\section*{Optimal number of correlated trajectory copies}

\subsection*{Premises and notation}

An atomistic implantation calculation follows an ion through a sequence of collisions and assigns a score $Y$ to the finished trajectory. The quantity sought is the mean score $\mu=\mathrm{E}[Y]$, where $\mathrm{E}$ denotes the average over all random inputs. If $Y$ is 1 for an ion that comes to rest beyond a chosen depth and 0 otherwise, then $\mu$ times the implanted dose is the dose deposited beyond that depth.

In trajectory splitting, each ion is followed once as far as a splitting surface, here the interface between a screen oxide and the silicon below it. Its state is then copied $k$ times, and each copy is followed to its end. We call the part before the surface the \emph{shared history} and the parts after it the \emph{continuations}. The $k$ complete trajectories with one shared history are \emph{siblings} and form a \emph{family}. The choice $k=1$ is the unsplit calculation. We seek the $k$ that gives a prescribed statistical error at the least computing cost, under four premises.

\begin{enumerate}
\item \textbf{Independent families.} The run contains $n$ families of $k$ siblings each, with $n$ and $k$ fixed beforehand. The statistical description of the target stays the same throughout the run, and no damage is passed from one trajectory to another. The families are independent and identically distributed.

\item \textbf{Independent continuations from a common state.} The state $X$ at the splitting surface contains everything that siblings share: position, direction, energy, any score already accumulated, and any atomic positions already drawn that affect the further motion. Given $X$, the continuations are independent, and each has the distribution that an unsplit trajectory would have from that state. Each copy therefore uses its own random numbers for the thermal displacements of the atoms it has yet to meet.

\item \textbf{Finite variance.} The score of a single trajectory has a finite variance $s^2>0$.

\item \textbf{Additive cost.} A shared history has mean cost $c_0>0$. A continuation, including the making of the copy, has mean cost $c_1>0$. Neither depends on $n$ or $k$. Both are averages over all incident ions: an ion that ends its flight before the surface counts as $k$ siblings with identical scores and no continuation cost.
\end{enumerate}

\subsection*{Step 1: the correlation between siblings}

Let $g(X)=\mathrm{E}[Y\,|\,X]$ be the mean score of the trajectories that start their continuation in state $X$. Averaging over $X$ gives $\mathrm{E}[g]=\mu$ by the law of total expectation. The score of sibling $j$ can be written as
\begin{equation}
Y_j-\mu=\bigl[g(X)-\mu\bigr]+\epsilon_j ,
\qquad \mathrm{E}[\epsilon_j\,|\,X]=0 .
\label{eq:split}
\end{equation}
The bracket is the fluctuation that the whole family inherits from the oxide. The remainder $\epsilon_j$ is the fluctuation that this sibling acquires in the silicon. Denote their variances by
\begin{equation}
a=\mathrm{E}\bigl[(g-\mu)^2\bigr],
\qquad
b=\mathrm{E}\bigl[\epsilon_j^2\bigr].
\label{eq:ab}
\end{equation}

At fixed $X$ the bracket is a constant and $\epsilon_j$ has zero mean, so their product averages to zero. For two different siblings $j$ and $j'$, premise 2 makes $\epsilon_j$ and $\epsilon_{j'}$ independent at fixed $X$, so their product also averages to zero. Squaring Eq.~\eqref{eq:split}, or multiplying it by the same equation for another sibling, and then averaging gives
\begin{equation}
s^2=a+b,
\qquad
\mathrm{Cov}(Y_j,Y_{j'})=a \quad (j\neq j').
\label{eq:cov}
\end{equation}
The correlation coefficient of sibling scores is the covariance divided by the variance:
\begin{equation}
r=\frac{a}{a+b},
\qquad a=rs^2,
\qquad b=(1-r)s^2 .
\label{eq:r}
\end{equation}
Since $a$ and $b$ are non-negative, $0\le r\le1$. Thus $r$ is the fraction of the score variance that is already decided at the splitting surface. It is defined for a particular score and a particular surface, and changing either requires a new evaluation.

\subsection*{Step 2: the variance of the estimate}

Let $Y_{ij}$ be the score of sibling $j$ in family $i$. Give each sibling the weight $1/k$, so that each family represents one incident ion. The family mean and the overall estimate are
\begin{equation}
\bar Y_i=\frac1k\sum_{j=1}^{k}Y_{ij},
\qquad
\hat\mu=\frac1n\sum_{i=1}^{n}\bar Y_i .
\label{eq:est}
\end{equation}
By premise 2 each $Y_{ij}$ has the distribution of an unsplit score. Hence $\mathrm{E}[\hat\mu]=\mu$ for every $k$: splitting introduces no bias.

The variance of a sum is the sum of the covariances of all ordered pairs of its terms. A family has $k$ pairs of a sibling with itself, each contributing $s^2$, and $k(k-1)$ pairs of different siblings, each contributing $rs^2$. Therefore
\begin{equation}
\mathrm{Var}(\bar Y_i)=\frac{ks^2+k(k-1)rs^2}{k^2}=a+\frac bk .
\label{eq:famvar}
\end{equation}
Averaging $n$ independent families divides this by $n$:
\begin{equation}
V=\mathrm{Var}(\hat\mu)
=\frac{s^2\,[1+(k-1)r]}{nk}
=\frac{s^2}{n}\left(r+\frac{1-r}{k}\right).
\label{eq:var}
\end{equation}
More copies reduce the contribution $b/(nk)$ of the continuations and leave the contribution $a/n$ of the shared histories unchanged. The standard error $\sqrt V$ exceeds the value $s/\sqrt{nk}$ for $nk$ independent trajectories by the factor $\sqrt{1+(k-1)r}$.

\subsection*{Step 3: the quantity to minimise}

By premise 4 the expected cost of the run is
\begin{equation}
C=n\,(c_0+kc_1).
\label{eq:cost}
\end{equation}
The variance is proportional to $1/n$ and the cost to $n$, so their product does not depend on the length of the run:
\begin{equation}
F(k)=VC=s^2\left(r+\frac{1-r}{k}\right)(c_0+kc_1).
\label{eq:F}
\end{equation}
A prescribed variance $V$ costs $F(k)/V$, and a prescribed budget $C$ buys the variance $F(k)/C$. Both planning problems are solved by minimising $F$. In these statements $n$ is treated as continuous; rounding it up to a whole number adds less than the cost of one family.

Multiplying out Eq.~\eqref{eq:F} gives
\begin{equation}
\frac{F(k)}{s^2}=rc_0+(1-r)c_1+rc_1k+\frac{(1-r)c_0}{k}.
\label{eq:expand}
\end{equation}
The first two terms are independent of $k$. The third grows with $k$, because extra continuations cost time without reducing the inherited variance. The fourth falls with $k$, because the cost of one shared history is spread over more continuations.

\subsection*{Step 4: the optimum for continuous $k$}

Take $0<r<1$ and let $k$ be a positive real number. Differentiating Eq.~\eqref{eq:expand} gives
\begin{equation}
\frac{F'(k)}{s^2}=rc_1-\frac{(1-r)c_0}{k^2},
\qquad
\frac{F''(k)}{s^2}=\frac{2(1-r)c_0}{k^3}>0 .
\label{eq:deriv}
\end{equation}
The function is strictly convex, so the zero of its first derivative is its unique minimum:
\begin{equation}
\boxed{\;k_*=\sqrt{\frac{c_0\,(1-r)}{c_1\,r}}\;}
\label{eq:kstar}
\end{equation}
A family needs at least one member. If $k_*>1$, Eq.~\eqref{eq:kstar} is the minimum on the allowed range $k\ge1$. If $k_*\le1$, then $F$ increases over that range and the best choice is $k=1$.

At $k_*$ the last two terms of Eq.~\eqref{eq:expand} are equal, each being $\sqrt{r(1-r)c_0c_1}$. The four terms then form a perfect square:
\begin{equation}
F(k_*)=s^2\left[\sqrt{rc_0}+\sqrt{(1-r)c_1}\right]^2 .
\label{eq:Fmin}
\end{equation}

The two end values of $r$ follow directly from Eq.~\eqref{eq:F}. For $r=1$ the siblings have identical scores, $F=s^2(c_0+kc_1)$, and $k=1$ is best. This case includes continuations that are fully determined by the copied state. For $r=0$ we have $F=s^2(c_1+c_0/k)$, which decreases towards $s^2c_1$ without a minimum at finite $k$.

\subsection*{Step 5: a whole number of copies}

Return to $0<r<1$. Using $(1-r)c_0=rc_1k_*^2$ in Eq.~\eqref{eq:expand}, the effect of adding one copy is
\begin{equation}
F(k+1)-F(k)=s^2rc_1\left[1-\frac{k_*^2}{k(k+1)}\right].
\label{eq:step}
\end{equation}
The bracket increases with $k$, and it is negative as long as $k(k+1)<k_*^2$. The best whole number is therefore the smallest positive integer with $k(k+1)\ge k_*^2$. Solving this quadratic inequality gives
\begin{equation}
k_{\mathrm{opt}}=\left\lceil\frac{\sqrt{1+4k_*^2}-1}{2}\right\rceil ,
\label{eq:kint}
\end{equation}
where $\lceil\;\rceil$ means rounding up. If $k(k+1)=k_*^2$, the choices $k$ and $k+1$ tie. Setting $k=1$ in Eq.~\eqref{eq:step} shows that two copies beat one when $k_*^2>2$, that is, when
\begin{equation}
r<\frac{c_0}{c_0+2c_1}.
\label{eq:threshold}
\end{equation}
For whole numbers of copies, this is the condition for splitting to save cost.

\subsection*{Step 6: the gain and the tolerance in $k$}

Define the gain as the cost of the unsplit calculation divided by the cost of the split calculation at equal variance:
\begin{equation}
G(k)=\frac{F(1)}{F(k)}=\frac{k\,(c_0+c_1)}{[1+(k-1)r]\,(c_0+kc_1)} .
\label{eq:gain}
\end{equation}
For $k\ge1$ the first bracket in Eq.~\eqref{eq:F} exceeds $r$ and the second is at least $c_0+c_1$, so $F>s^2r(c_0+c_1)$. The first bracket is also at least $1/k$ and the second exceeds $kc_1$, so $F>s^2c_1$. Together these give
\begin{equation}
G(k)<\min\left(\frac1r,\;1+\frac{c_0}{c_1}\right).
\label{eq:bound}
\end{equation}
A large gain thus requires both a weak correlation and a shared history that is expensive compared with a continuation.

Too many copies turn the gain into a loss. From Eq.~\eqref{eq:expand},
\begin{equation}
F(k)-F(1)=s^2rc_1\,(k-1)\left(1-\frac{k_*^2}{k}\right),
\label{eq:even}
\end{equation}
so a split calculation is cheaper than the unsplit one for $1<k<k_*^2$ and dearer when $k$ exceeds both 1 and $k_*^2$.

To find the penalty for missing the optimum, write $k=xk_*$, $A=\sqrt{rc_0}$ and $B=\sqrt{(1-r)c_1}$. Equation~\eqref{eq:expand} becomes $F/s^2=A^2+B^2+AB(x+1/x)$. Subtracting and then dividing by the minimum $(A+B)^2$ gives
\begin{equation}
\frac{F(xk_*)}{F(k_*)}-1=\frac{AB}{(A+B)^2}\,\frac{(x-1)^2}{x}\le\frac{(x-1)^2}{4x},
\label{eq:flat}
\end{equation}
where the inequality follows from $(A-B)^2\ge0$. A choice of $k$ within a factor of two of $k_*$ therefore raises the cost by at most $1/8$ of its minimum.

\subsection*{Step 7: obtaining the inputs from a pilot run}

Timing the two parts of the trajectories in a pilot run estimates $c_0$ and $c_1$. With $n\ge2$ and $k\ge2$, the same run supplies the sample variances within and between families:
\begin{equation}
W=\frac{1}{n(k-1)}\sum_{i,j}(Y_{ij}-\bar Y_i)^2,
\qquad
S^2=\frac{1}{n-1}\sum_i(\bar Y_i-\hat\mu)^2 .
\label{eq:pilot}
\end{equation}
Within one family, $\sum_j(Y_{ij}-\bar Y_i)^2=\sum_j(Y_{ij}-\mu)^2-k(\bar Y_i-\mu)^2$. By Eqs.~\eqref{eq:cov} and \eqref{eq:famvar} its expectation is $k(a+b)-k(a+b/k)=(k-1)b$. The same identity applied to the $n$ independent family means gives $(n-1)(a+b/k)$. Hence
\begin{equation}
\mathrm{E}[W]=b,
\qquad
\mathrm{E}\bigl[S^2-W/k\bigr]=a .
\label{eq:unbiased}
\end{equation}
When both estimates are positive, inserting them into Eq.~\eqref{eq:r} gives an estimate of $r$, and Eq.~\eqref{eq:kint} then gives the number of copies. The quantity $S^2/n$ is an unbiased estimate of $V$ that includes the sibling correlation.

\subsection*{Numerical illustration: B$^+$ through a screen oxide into Si}

Consider a model of a B$^+$ beam aligned with a channel axis of the silicon, with every ion crossing the screen oxide and being copied at the interface. The score is 1 if the ion stops beyond a chosen depth in the channelling tail and 0 otherwise. All parameters of the model are assumed, and the results are those of the model.

Let the oxide give the ion two independent, normally distributed deflection components, each with zero mean and an assumed standard deviation $\sigma=0.12$~rad. Their combined magnitude $\theta$, taken to range from zero to infinity, has the density
\begin{equation}
f(\theta)=\frac{\theta}{\sigma^2}\exp\left(-\frac{\theta^2}{2\sigma^2}\right).
\label{eq:density}
\end{equation}
Let the probability of passing the chosen depth depend on the state through $\theta$ alone:
\begin{equation}
g(\theta)=p_0\exp\left(-\frac{\theta^2}{2\psi^2}\right),
\label{eq:g}
\end{equation}
with an assumed on-axis probability $p_0=0.05$ and an assumed acceptance angle $\psi=0.03$~rad. The assumed mean costs are $c_0=2$~ms and $c_1=1$~ms of processor time.

Put $q=\sigma^2/\psi^2$. The substitution $u=\theta^2/(2\sigma^2)$ gives the moments of $g$ for $\ell=1,2$:
\begin{equation}
\mathrm{E}[g^\ell]=p_0^\ell\int_0^\infty e^{-(1+\ell q)u}\,du=\frac{p_0^\ell}{1+\ell q}.
\label{eq:moments}
\end{equation}
A score of 0 or 1 satisfies $Y^2=Y$, so $s^2=\mu(1-\mu)$. With $a=\mathrm{E}[g^2]-\mu^2$ and $r=a/s^2$ we obtain
\begin{equation}
\mu=\frac{p_0}{1+q},
\qquad
a=\frac{p_0^2q^2}{(1+2q)(1+q)^2},
\qquad
r=\frac{p_0\,q^2}{(1+2q)(1+q-p_0)} .
\label{eq:model}
\end{equation}
Here $q=16$, the tail holds the fraction $\mu=0.294$\,\% of the dose, and the sibling correlation is $r=0.0229$. This is below the threshold $0.500$ of Eq.~\eqref{eq:threshold}, so splitting saves cost. Equation~\eqref{eq:kstar} gives $k_*=9.24$, and Eq.~\eqref{eq:kint} gives $k_{\mathrm{opt}}=9$. By Eq.~\eqref{eq:flat}, using this whole number costs $0.010$\,\% more than the continuous minimum.

Now require a relative standard error $\sqrt V/\mu$ of $5$\,\%. Equations~\eqref{eq:var}, \eqref{eq:cost} and \eqref{eq:gain} give the number of families, the cost and the gain:

\begin{center}
\begin{tabular}{rrrr}
\hline
Copies $k$ & Families (thousands) & Cost (s) & Gain $G$ \\
\hline
1 & 136 & 407 & 1 \\
3 & 47.3 & 236 & 1.72 \\
9 & 17.8 & 196 & 2.07 \\
25 & 8.40 & 227 & 1.79 \\
100 & 4.43 & 452 & 0.901 \\
\hline
\end{tabular}
\end{center}

The last row lies beyond the break-even value $k_*^2=85.4$ of Eq.~\eqref{eq:even} and costs more than the unsplit calculation. At the optimum, the standard error is $1.09$ times that of the same number of independent trajectories, but each oxide passage serves $9$ continuations. The required precision is reached in $196$~s instead of $407$~s, a gain of $2.07$ against the upper bound of $3$ from Eq.~\eqref{eq:bound}.

The number of copies $k$ is varied continuously in the figure, which shows the gain of Eq.~\eqref{eq:gain} at fixed $r=0.0229$, $c_0=2$~ms and $c_1=1$~ms, with the rows of the table as points. On the logarithmic axis the maximum is broad and symmetric about $k_*=9.24$, so missing the optimum by a factor of two in either direction loses little. The gain falls back to the unsplit value of 1 at $k_*^2=85.4$, beyond which splitting costs more than it saves.

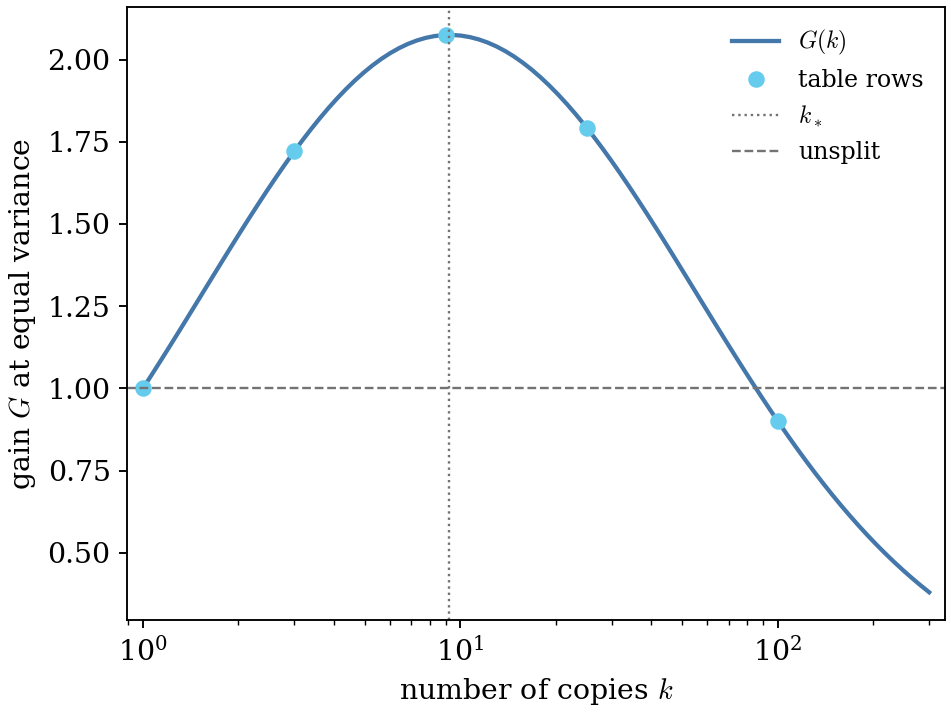

